# Ionisation rate of a one-dimensional delta well in an oscillating field

An oscillating electric field can free a bound electron at a steady rate when the photon energy exceeds the binding energy. For a one-dimensional delta well, the bound state, the continuum and the coupling between them all have closed forms. The rate can therefore be derived step by step from the Schrödinger equation, together with the time the field must act before a constant rate describes the process.

## 1. Premises and conventions

SI units are used. The derivation rests on five premises.

1. **The particle.** One nonrelativistic electron of mass $m$ and charge $-e$, with $e>0$, moves along the $x$ axis. It exchanges no energy with anything but the applied field.

2. **The well.** A fixed attractive well of strength $\gamma>0$ sits at the origin, so that the unperturbed Hamiltonian is
$$H_0=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}-\gamma\,\delta(x).$$
The strength has the dimension of energy times length. The zero of energy is that of an electron at rest far from the well.

3. **The field.** The electric field is classical and uniform in space, which is the dipole approximation. It is switched on at $t=0$, and its $x$ component is then $-\mathcal E_0\cos\omega t$ with $\omega>0$. The electron acquires the potential energy
$$V(x,t)=-e\mathcal E_0\,x\cos\omega t. \tag{1}$$
Here $\mathcal E_0$ is the peak amplitude of the field.

4. **The initial state.** At $t=0$ the electron is in the bound state of $H_0$.

5. **Weak driving.** Transition amplitudes are kept to first order in $\mathcal E_0$, and hence probabilities to second order. This treats the bound state as undepleted, so it presupposes that the probability of having left it is much smaller than 1.

Let $P(t)$ be the probability, calculated to this order, of finding the electron in the continuum if the field is switched off at time $t$. The ionisation rate $W$ is defined as the slope of its long-time growth:

$$W=\lim_{t\to\infty}\frac{P(t)}{t}. \tag{2}$$

The order of the two operations is part of the definition. The expansion in the field comes first and the long-time limit second. Section 8 gives the range of finite times in which $P(t)\approx Wt$ follows from the premises.

## 2. Stationary states of the well

### The matching condition

Away from the origin the potential vanishes, and a solution of $H_0\psi=E\psi$ obeys the free-particle equation. At the origin the wave function is continuous. To find what happens to its slope, integrate the Schrödinger equation from $-\epsilon$ to $+\epsilon$ and let $\epsilon\to0$. The integral of $E\psi$ vanishes with the width of the interval, which leaves

$$-\frac{\hbar^2}{2m}\left[\psi'(0^+)-\psi'(0^-)\right]-\gamma\,\psi(0)=0.$$

With the inverse length $\kappa=m\gamma/\hbar^2$ this reads

$$\psi'(0^+)-\psi'(0^-)=-2\kappa\,\psi(0). \tag{3}$$

The well thus puts a kink into the wave function, in proportion to the value of the wave function at the origin. Because $H_0$ is unchanged by $x\to-x$, its eigenstates can be chosen even or odd.

### The bound state

For $E<0$ write $E=-\hbar^2\beta^2/2m$ with $\beta>0$. A solution that decays on both sides and is continuous at the origin is proportional to $e^{-\beta|x|}$. Its slope jumps by $-2\beta\,\psi(0)$, so Eq. (3) requires $\beta=\kappa$. There is therefore a single bound state. Since $\int_{-\infty}^{\infty}e^{-2\kappa|x|}dx=1/\kappa$, its normalised form and its binding energy are

$$\psi_0(x)=\sqrt\kappa\,e^{-\kappa|x|},\qquad E_b=\frac{\hbar^2\kappa^2}{2m}. \tag{4}$$

The state is even, its energy is $-E_b$, and it decays over the length $1/\kappa$. We write $\omega_b=E_b/\hbar$ for the corresponding angular frequency.

### The continuum

For $E>0$ write $E_k=\hbar^2k^2/2m$ with $k>0$. Each energy has one odd and one even state.

An odd function vanishes at the origin. The right side of Eq. (3) is then zero, there is no kink, and the odd state is a free standing wave:

$$\phi_k(x)=\frac{1}{\sqrt\pi}\sin kx. \tag{5}$$

The prefactor follows from $\int_{-\infty}^{\infty}\sin kx\,\sin k'x\,dx=\pi\,\delta(k-k')$ for positive $k$ and $k'$. It gives the normalisation $\langle\phi_k|\phi_{k'}\rangle=\delta(k-k')$. With this convention, a sum over odd final states is the integral $\int_0^\infty dk$, with no further weight.

The even state with the same normalisation is

$$\chi_k(x)=\frac{1}{\sqrt\pi}\cos\left(k|x|+\theta_k\right),\qquad \tan\theta_k=\frac{\kappa}{k}.$$

The phase $\theta_k$ comes from Eq. (3), which for this function reads $-2k\sin\theta_k=-2\kappa\cos\theta_k$. By the spectral theorem for the self-adjoint operator $H_0$, the states $\psi_0$, $\phi_k$ and $\chi_k$ together form a complete set.

## 3. The dipole matrix element

The perturbation (1) is proportional to $x$, which is odd, and $\psi_0$ is even. The product $x\psi_0$ is therefore odd and has no overlap with any even state:

$$\langle\psi_0|x|\psi_0\rangle=0,\qquad \langle\chi_k|x|\psi_0\rangle=0.$$

At first order the field thus drives the electron into the odd states, and the phase $\theta_k$ drops out of the problem. The remaining matrix element has an even integrand, so it is twice the integral over the positive half-axis:

$$x_k\equiv\langle\phi_k|x|\psi_0\rangle=2\sqrt{\frac{\kappa}{\pi}}\int_0^\infty x\,e^{-\kappa x}\sin kx\,dx.$$

Write the sine as the imaginary part of $e^{ikx}$ and use $\int_0^\infty x\,e^{-ax}dx=1/a^2$, which holds for $\operatorname{Re}a>0$. With $a=\kappa-ik$,

$$\int_0^\infty x\,e^{-\kappa x}\sin kx\,dx=\operatorname{Im}\frac{(\kappa+ik)^2}{(\kappa^2+k^2)^2}=\frac{2\kappa k}{(\kappa^2+k^2)^2}.$$

The matrix element is real, and

$$x_k=\frac{4\,\kappa^{3/2}\,k}{\sqrt\pi\,(\kappa^2+k^2)^2},\qquad x_k^2=\frac{16\,\kappa^3k^2}{\pi\,(\kappa^2+k^2)^4}. \tag{6}$$

Completeness provides a check on the normalisation. Since $x\psi_0$ lies entirely in the odd continuum, the integral of $x_k^2$ must equal the squared norm of $x\psi_0$. The substitution $k=\kappa\tan\vartheta$ gives

$$\int_0^\infty x_k^2\,dk=\frac{16}{\pi\kappa^2}\int_0^{\pi/2}\sin^2\vartheta\,\cos^4\vartheta\,d\vartheta=\frac{16}{\pi\kappa^2}\cdot\frac{\pi}{32}=\frac{1}{2\kappa^2}. \tag{7}$$

The direct calculation, $\langle\psi_0|x^2|\psi_0\rangle=2\kappa\int_0^\infty x^2e^{-2\kappa x}dx=1/(2\kappa^2)$, gives the same value.

## 4. The first-order amplitude

Let $\Psi(t)$ be the state of the electron, and define the amplitude of each odd continuum state with its free time dependence removed:

$$c_k(t)=e^{iE_kt/\hbar}\,\langle\phi_k|\Psi(t)\rangle.$$

Differentiate this and use $i\hbar\,\partial_t\Psi=(H_0+V)\Psi$. The term from $H_0$ cancels the derivative of the phase factor, leaving

$$i\hbar\,\dot c_k=e^{iE_kt/\hbar}\,\langle\phi_k|V|\Psi(t)\rangle.$$

The right side already contains one power of the field through $V$. By premise 5 we may therefore replace $\Psi(t)$ there by the unperturbed bound state $\psi_0\,e^{iE_bt/\hbar}$. The result is

$$i\hbar\,\dot c_k=-e\mathcal E_0\,x_k\,e^{i\Omega t}\cos\omega t,$$

where $\Omega$ is the transition frequency from the bound state to the state $k$:

$$\Omega=\frac{E_k+E_b}{\hbar}=\frac{\hbar\,(\kappa^2+k^2)}{2m}. \tag{8}$$

As $k$ runs from 0 to infinity, $\Omega$ runs from $\omega_b$ to infinity.

Now split the cosine into $\tfrac12(e^{-i\omega t}+e^{i\omega t})$ and integrate from 0 to $t$, with $c_k(0)=0$ by premise 4. With the abbreviation $A=e\mathcal E_0/2\hbar$,

$$c_k(t)=A\,x_k\left[\frac{e^{i(\Omega-\omega)t}-1}{\Omega-\omega}+\frac{e^{i(\Omega+\omega)t}-1}{\Omega+\omega}\right]. \tag{9}$$

Call the first term, including the prefactor, the resonant amplitude $a_k$. Call the second the nonresonant amplitude $b_k$. The ionisation probability is

$$P(t)=\int_0^\infty|a_k+b_k|^2\,dk.$$

If $\omega<\omega_b$, both denominators in Eq. (9) are at least $\omega_b-\omega$, and both numerators have modulus at most 2. By Eq. (7), $P(t)$ then stays below a constant for all times, and the rate (2) is zero. The first-order process thus has a threshold at $\hbar\omega=E_b$. From here on we take $\omega>\omega_b$.

## 5. From probability to rate

### The resonant term grows linearly in time

Using $|e^{i\varphi}-1|^2=4\sin^2(\varphi/2)$, the resonant term alone gives the probability

$$P_{\rm r}(t)=\int_0^\infty|a_k|^2\,dk=A^2\int_0^\infty x_k^2\,K(\Omega-\omega)\,dk,\qquad K(z)=\frac{4\sin^2(zt/2)}{z^2}.$$

Change the integration variable from $k$ to $\Omega$. Equation (8) gives $dk/d\Omega=m/\hbar k$, so the dipole strength per unit transition frequency is

$$S(\Omega)=x_k^2\,\frac{dk}{d\Omega}=\frac{16\,m\,\kappa^3k}{\pi\hbar\,(\kappa^2+k^2)^4}. \tag{10}$$

Set $S=0$ for $\Omega\le\omega_b$, where there are no final states. The function $S$ is then continuous and bounded on the whole real axis, and smooth above threshold. In terms of the detuning $z=\Omega-\omega$,

$$P_{\rm r}(t)=A^2\int_{-\infty}^{\infty}S(\omega+z)\,K(z)\,dz.$$

The kernel $K$ has a central peak of height $t^2$, with its first zeros at $z=\pm2\pi/t$. Its area follows from the substitution $y=zt/2$:

$$\int_{-\infty}^{\infty}K(z)\,dz=2t\int_{-\infty}^{\infty}\frac{\sin^2y}{y^2}\,dy=2\pi t.$$

Add and subtract $S(\omega)$ under the integral for $P_{\rm r}$. The constant part is multiplied by the area $2\pi t$. In the remainder, the evenness of $K$ lets us combine the contributions of $z$ and $-z$:

$$P_{\rm r}(t)=W_0\,t+A^2\int_0^\infty D(z)\,K(z)\,dz, \tag{11}$$

with

$$W_0=2\pi A^2S(\omega),\qquad D(z)=S(\omega+z)+S(\omega-z)-2S(\omega).$$

The first term of Eq. (11) is linear in time. The second can be bounded independently of time, because $K(z)\le4/z^2$:

$$|P_{\rm r}(t)-W_0t|\le W_0\,t_1,\qquad t_1=\frac{2}{\pi S(\omega)}\int_0^\infty\frac{|D(z)|}{z^2}\,dz. \tag{12}$$

The time $t_1$ is finite. At small $z$ the second difference $D$ is of order $z^2$, since $S$ is smooth at $\omega$. At large $z$ the integrand falls at least as fast as $1/z^2$, since $S$ is bounded.

### The nonresonant term stays bounded

In $b_k$ the numerator has modulus at most 2, and the denominator is at least $\omega_b+\omega$. Together with Eq. (7), this gives

$$P_{\rm n}(t)=\int_0^\infty|b_k|^2\,dk\le\frac{2A^2}{\kappa^2(\omega_b+\omega)^2}\equiv W_0\,t_2. \tag{13}$$

The last equality defines a second time, $t_2$. Both $t_1$ and $t_2$ are independent of the field amplitude, because $A^2$ cancels from each.

### The two terms together

The amplitudes $a_k$ and $b_k$ interfere, so $P$ is not simply the sum of $P_{\rm r}$ and $P_{\rm n}$. The triangle inequality for square-integrable functions of $k$ limits the interference:

$$\left|\sqrt{P}-\sqrt{P_{\rm r}}\right|\le\sqrt{P_{\rm n}}.$$

Insert the bounds (12) and (13), divide by $\sqrt{W_0t}$ and square. For $t\ge t_1+t_2$ the result is

$$\left(\sqrt{1-\frac{t_1}{t}}-\sqrt{\frac{t_2}{t}}\right)^2\le\frac{P(t)}{W_0\,t}\le\left(\sqrt{1+\frac{t_1}{t}}+\sqrt{\frac{t_2}{t}}\right)^2. \tag{14}$$

Both outer expressions tend to 1 as $t\to\infty$. The limit (2) therefore exists and equals $W_0$:

$$W=\frac{\pi e^2\mathcal E_0^2}{2\hbar^2}\,S(\omega)=\frac{2\pi}{\hbar}\left(\frac{e\mathcal E_0\,x_k}{2}\right)^2\rho,\qquad \rho=\frac{dk}{dE_k}=\frac{m}{\hbar^2k}. \tag{15}$$

This is Fermi's golden rule for the present problem. The factor $1/2$ inside the square is the weight of the resonant exponential in the cosine. The factor $\rho$ is the density of final states that belongs to the normalisation (5). The wave number is fixed by $\Omega=\omega$, which is energy conservation, $E_k=\hbar\omega-E_b$.

## 6. The ionisation rate

Substituting Eq. (6) into Eq. (15) gives

$$W=\frac{2\pi}{\hbar}\cdot\frac{e^2\mathcal E_0^2}{4}\cdot\frac{16\,\kappa^3k^2}{\pi(\kappa^2+k^2)^4}\cdot\frac{m}{\hbar^2k}.$$

The factors of $\pi$ and one power of $k$ cancel, and the result is

$$\boxed{W=\frac{8\,m\,e^2\mathcal E_0^2\,\kappa^3\,k}{\hbar^3\,(\kappa^2+k^2)^4},\qquad \kappa^2+k^2=\frac{2m\omega}{\hbar}} \tag{16}$$

for $\hbar\omega>E_b$.

Two dimensionless numbers separate the role of the frequency from that of the field:

$$u=\frac{\hbar\omega}{E_b},\qquad \eta=\frac{e\mathcal E_0}{\kappa E_b}.$$

The first is the photon energy in units of the binding energy. The second is the peak potential-energy drop across one decay length, in the same units. Energy conservation gives $\kappa^2+k^2=\kappa^2u$ and $k=\kappa\sqrt{u-1}$. Using $\kappa^2=2mE_b/\hbar^2$, Eq. (16) becomes

$$W=\frac{2\hbar\,e^2\mathcal E_0^2}{mE_b^2}\,g(u)=4\eta^2\omega_b\,g(u),\qquad g(u)=\frac{\sqrt{u-1}}{u^4}, \tag{17}$$

with $g=0$ for $u\le1$. Every delta well has the same spectral shape $g$. The mass and the binding energy set the scale: at fixed $u$ and fixed field amplitude, the rate is proportional to $1/(mE_b^2)$.

### A sum-rule check

The Hamiltonian satisfies $[x,[H_0,x]]=\hbar^2/m$, because the potential commutes with $x$. Take the expectation value of this identity in $\psi_0$ and insert the complete set of states. This gives the Thomas–Reiche–Kuhn sum rule,

$$2\int_0^\infty\hbar\Omega\;x_k^2\,dk=\frac{\hbar^2}{m},\qquad\text{or}\qquad\int_{\omega_b}^\infty\Omega\,S(\Omega)\,d\Omega=\frac{\hbar}{2m}.$$

By Eq. (15), the rate at fixed field amplitude must then obey

$$\int_{\omega_b}^\infty\omega\,W(\omega)\,d\omega=\frac{\pi e^2\mathcal E_0^2}{4m\hbar},$$

whatever the strength of the well. To test Eq. (17) against this, substitute $u=1/\cos^2\vartheta$:

$$\int_1^\infty u\,g(u)\,du=2\int_0^{\pi/2}\sin^2\vartheta\,\cos^2\vartheta\,d\vartheta=\frac{\pi}{8}.$$

Multiplying by the prefactor $2\hbar e^2\mathcal E_0^2/(mE_b^2)$ and by $\omega_b^2$ gives $\pi e^2\mathcal E_0^2/(4m\hbar)$, as required.

## 7. Dependence on frequency

In the first three parts of this section the field amplitude is held fixed while the frequency varies.

### Threshold

As $u\to1$ from above, the denominator of $g$ tends to 1, and

$$W\simeq\frac{2\hbar\,e^2\mathcal E_0^2}{mE_b^2}\left(\frac{\hbar\omega-E_b}{E_b}\right)^{1/2}.$$

The square root results from two competing factors in Eq. (15). The density of states diverges as $1/k$. The odd final state, however, has a node at the well, and for $k\ll\kappa$ it behaves as $kx/\sqrt\pi$ across the bound state. This makes $x_k^2$ proportional to $k^2$. The product is proportional to $k$, so the rate starts from zero although the density of states diverges.

### Maximum

The derivative of the shape function is

$$g'(u)=\frac{1}{2\sqrt{u-1}\;u^4}-\frac{4\sqrt{u-1}}{u^5}=\frac{8-7u}{2\sqrt{u-1}\;u^5}.$$

It is positive for $1<u<8/7$ and negative for $u>8/7$. The rate therefore has a single maximum, at

$$\hbar\omega=\frac87\,E_b,\qquad W_{\max}=4\eta^2\omega_b\,\frac{7^{7/2}}{8^4}. \tag{18}$$

The peak value of the shape function is $g(8/7)=7^{7/2}/8^4$, or 0.222. At this frequency the freed electron has the kinetic energy $E_b/7$ and the wave number $\kappa/\sqrt7$.

### High frequency

For $u\gg1$ the shape function approaches $u^{-7/2}$, so that within the model

$$W\simeq\frac{2\hbar\,e^2\mathcal E_0^2}{mE_b^2}\left(\frac{E_b}{\hbar\omega}\right)^{7/2}.$$

The exponent can be read from Eq. (6). For $k\gg\kappa$ the matrix element falls as $k^{-3}$ and its square as $k^{-6}$. The density of states adds a factor $k^{-1}$. Since $k$ grows as $\omega^{1/2}$, the resulting $k^{-7}$ is $\omega^{-7/2}$.

Over what range of frequency does each limiting law describe the rate? The plot shows the scaled rate $W/(4\eta^2\omega_b)=g(u)$ at fixed field amplitude against $u-1$ on logarithmic axes, together with the threshold law $(u-1)^{1/2}$ and the high-frequency law $u^{-7/2}$. The full result approaches the first only well below its maximum and the second only well above it; at the maximum, $u-1=1/7$, they overestimate the rate by factors of 1.7 and 2.8, respectively.

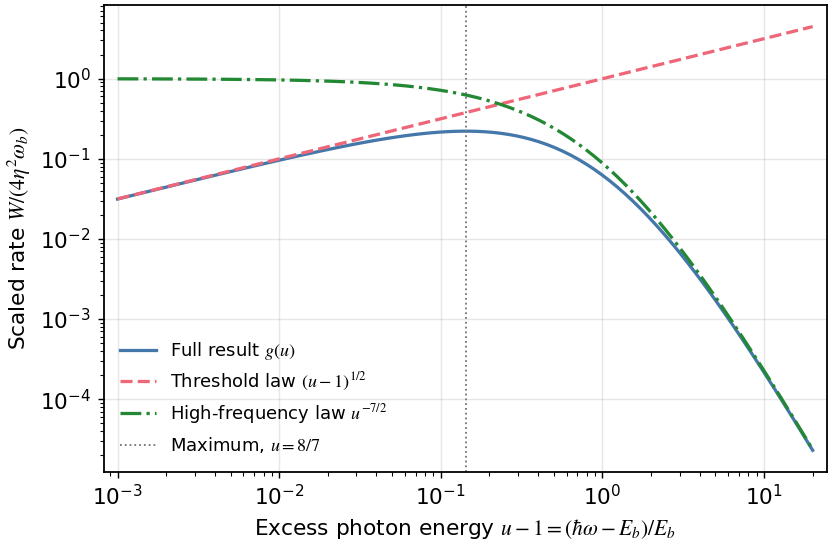

### Rate per unit photon flux

Suppose the field is that of a plane wave in vacuum, polarised along $x$. Its cycle-averaged intensity is $I=\varepsilon_0c\,\mathcal E_0^2/2$, and its photon flux is $I/\hbar\omega$. Define the cross-section $\sigma$ of the model as the rate divided by this flux. With the fine-structure constant $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$, Eq. (17) gives

$$\sigma=\frac{\hbar\omega\,W}{I}=\frac{32\pi\alpha}{\kappa^2}\,\frac{\sqrt{u-1}}{u^3}. \tag{19}$$

The field amplitude has cancelled. The extra factor of $u$ moves the maximum: setting the logarithmic derivative to zero gives $1/[2(u-1)]=3/u$, or $u=6/5$. A frequency scan at constant intensity thus peaks at $8E_b/7$, while a scan at constant photon flux peaks at $6E_b/5$.

## 8. Range of validity

Equation (16) holds for a single nonrelativistic electron in a fixed delta well, driven by a uniform monochromatic field with $\hbar\omega>E_b$, to second order in the field amplitude.

Using it for a pulse of finite duration $t$ involves two further conditions. By Eq. (14), $P(t)/Wt$ is close to 1 when $t$ is much longer than $t_1$ and $t_2$. By premise 5, the probability must remain small. Together these read

$$t_1,\;t_2\ll t\ll\frac1W. \tag{20}$$

Since $S$ is proportional to $g$, Eqs. (12), (13) and (17) give the two short times in dimensionless form:

$$\omega_bt_1=\frac{2}{\pi g(u)}\int_0^\infty\frac{|g(u+\zeta)+g(u-\zeta)-2g(u)|}{\zeta^2}\,d\zeta,\qquad \omega_bt_2=\frac{1}{8(1+u)^2g(u)}. \tag{21}$$

Neither contains the field, whereas $1/W$ grows as $\mathcal E_0^{-2}$ when the field is reduced. At any fixed frequency above threshold, a sufficiently weak field therefore opens the window (20).

## 9. Numerical illustration: a one-dimensional model of H⁻

Consider the removal of the extra electron from an H⁻ ion in a hydrogen process plasma, with the ion treated as isolated. In the model, the neutral atom is replaced by the fixed delta well, and $m$ is the free-electron mass. The binding energy is an assumed parameter, $E_b$ = 0.754 eV. All the results below belong to this one-dimensional model.

The ion is exposed to a field of amplitude 10⁷ V/m for a duration of 1 ps. The frequency is tuned to the maximum of the rate, $u=8/7$.

**The well.** Equation (4) gives $\kappa=\sqrt{2mE_b}/\hbar$, and the strength follows from $\gamma=\hbar^2\kappa/m$.

| Quantity | Value |
|---|---|
| Decay constant $\kappa$ | 4.45 nm⁻¹ |
| Decay length $1/\kappa$ | 0.225 nm |
| Well strength $\gamma$ | 0.339 eV nm |
| Threshold angular frequency $\omega_b$ | 1.15 × 10¹⁵ s⁻¹ |

**The drive.** The frequency follows from Eq. (18), and the final wave number from the second relation in Eq. (16).

| Quantity | Value |
|---|---|
| Photon energy $8E_b/7$ | 0.862 eV |
| Vacuum wavelength $2\pi c/\omega$ | 1439 nm |
| Kinetic energy of the freed electron $E_b/7$ | 0.108 eV |
| Final wave number $k$ | 1.68 nm⁻¹ |
| Field parameter $\eta$ | 0.00298 |
| Intensity $I$ | 1.33 × 10⁷ W/cm² |

The wavelength is more than a thousand decay lengths, in keeping with the premise of a field that is uniform across the bound state.

**The rate.** Equation (16), or equally Eq. (18), gives

$W$ = 9.02 × 10⁹ s⁻¹,

so that $1/W$ is 111 ps. By Eq. (19), the cross-section at this frequency is 9.39 × 10⁻¹⁷ cm². Solving $g(u)=g(8/7)/2$ shows that, at the same field amplitude, the rate falls to half its maximum at photon energies of 0.764 eV and 1.24 eV. The spectrum is thus asymmetric, with the maximum much closer to the lower half-maximum point than to the upper one.

**The time window.** Evaluating Eq. (21) at $u=8/7$, with the integral done numerically, gives $t_1$ = 7.54 fs and $t_2$ = 0.107 fs. The pulse lasts more than a hundred times as long as either of these, and less than a hundredth of $1/W$. Both sides of condition (20) are met.

**The yield.** The golden-rule probability of freeing the electron during the pulse is $Wt$ = 0.902 %. Equation (14) places the full first-order probability, including the finite duration of the pulse and the nonresonant term, between 0.877 % and 0.928 %. For this pulse, the constant rate (16) therefore reproduces the first-order ionisation probability of the model to within 2.9 %.